# Cu(I) escape from ring and disk currents: limits and scaling

I take a rotating ring-disk electrode in additive-free acid copper sulfate at low overpotential. $I_D$ is the magnitude of the cathodic disk current and $I_R$ that of the anodic ring current. The collection efficiency $N$ is the fraction of released Cu(I) that reaches the ring.

My premises:

- The state is steady, and the bulk contains no Cu(I).
- Released Cu(I) does not react in solution.
- The ring oxidises all Cu(I) that reaches it to Cu(II).
- No other reaction carries current at either electrode.

## Balance

Let $r_1$ be the net rate, in moles per time, of Cu(II) → Cu(I) at the disk, and $r_2$ that of Cu(I) → Cu. Each step takes one electron, and Cu(I) escapes at the rate $r_1-r_2$:

$$I_D=F(r_1+r_2),\qquad \frac{I_R}{N}=F(r_1-r_2).$$

Adding the two gives $2Fr_1=I_D+I_R/N$. The Cu(I) released per Cu(II) reduced is therefore

$$X=\frac{r_1-r_2}{r_1}=\frac{2I_R/N}{I_D+I_R/N}.$$

## One dimensionless group

Two currents and one pure number allow two groups, $I_R/I_D$ and $N$. The balance merges them into one:

$$y=\frac{I_R}{NI_D},\qquad X=\frac{2y}{1+y}.$$

A gain error common to both currents cancels.

Subtracting the balances gives $2Fr_2=I_D(1-y)$. For $y\le1$ the metal does not dissolve, and $X$ is a true escape fraction. For $y>1$, $r_2$ is negative: metal dissolves as Cu(I), and $X$ becomes a yield above 1.

## Limits

- **Small $y$:** $X=2y(1-y+\dots)$. The factor 2 appears because each deposited ion takes two electrons.
- **Near $y=1$:** $X=1-\tfrac12(1-y)+\dots$
- **Large $y$:** $X=2(1-1/y+\dots)$. At $I_D=0$, $X=2$, which is the reaction Cu + Cu²⁺ → 2Cu⁺.

The outer asymptotes $2y$ and $2$ cross at $y=1$, where $X=1$. This crossover is also the boundary between deposition and dissolution. The local exponent $d\ln X/d\ln y=1/(1+y)$ falls from 1 to 0 and equals 1/2 there.

The full $X$ bends away from the line $2y$ and levels off towards 2, and at $y=1$ it lies a factor of 2 below the point where the two asymptotes cross. The plot shows $X$ and both asymptotes against $y$ on logarithmic axes; no other parameter has to be fixed. Deposition lies to the left of the vertical line and dissolution to the right.

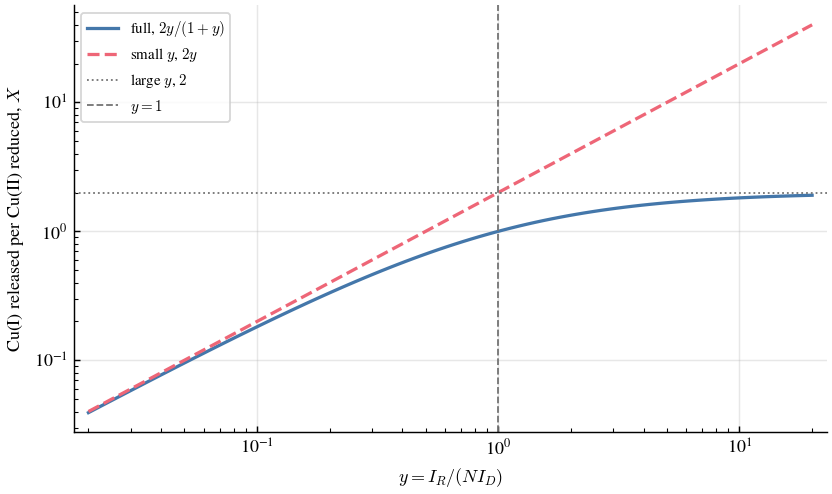

I now vary one parameter and hold the other two:

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $I_R$ | $2y(1-y)$ | $2(1-1/y)$ | $NI_D$ |
| $I_D$ | $2(1-1/y)$ | $2y(1-y)$ | $I_R/N$ |
| $N$ | $2(1-1/y)$ | $2y(1-y)$ | $I_R/I_D$ |

Since $N\le1$, the large-$N$ regime requires $I_R\ll I_D$.

## Numbers

For a model of this bath I use assumed readings $I_D=$ 0.1 mA and $I_R=$ 0.002 mA, with an assumed $N=$ 0.25. Then $y=$ 0.0800.

| Form | $X$ |
|---|---|
| $2y$ | 0.160 |
| $2y(1-y)$ | 0.147 |
| Full expression | 0.148 |

Because $2y/X=1+y$, the leading form is high by 8 %. The corrected form is low by 0.640 %, since $2y(1-y)/X=1-y^2$.

The crossovers, each with the other two parameters held, lie at:

- $I_R=$ 0.0250 mA
- $I_D=$ 0.00800 mA
- $N=$ 0.0200

The model readings are on the deposition side. Lowering the disk current at fixed $I_R$ and $N$ moves them towards dissolution.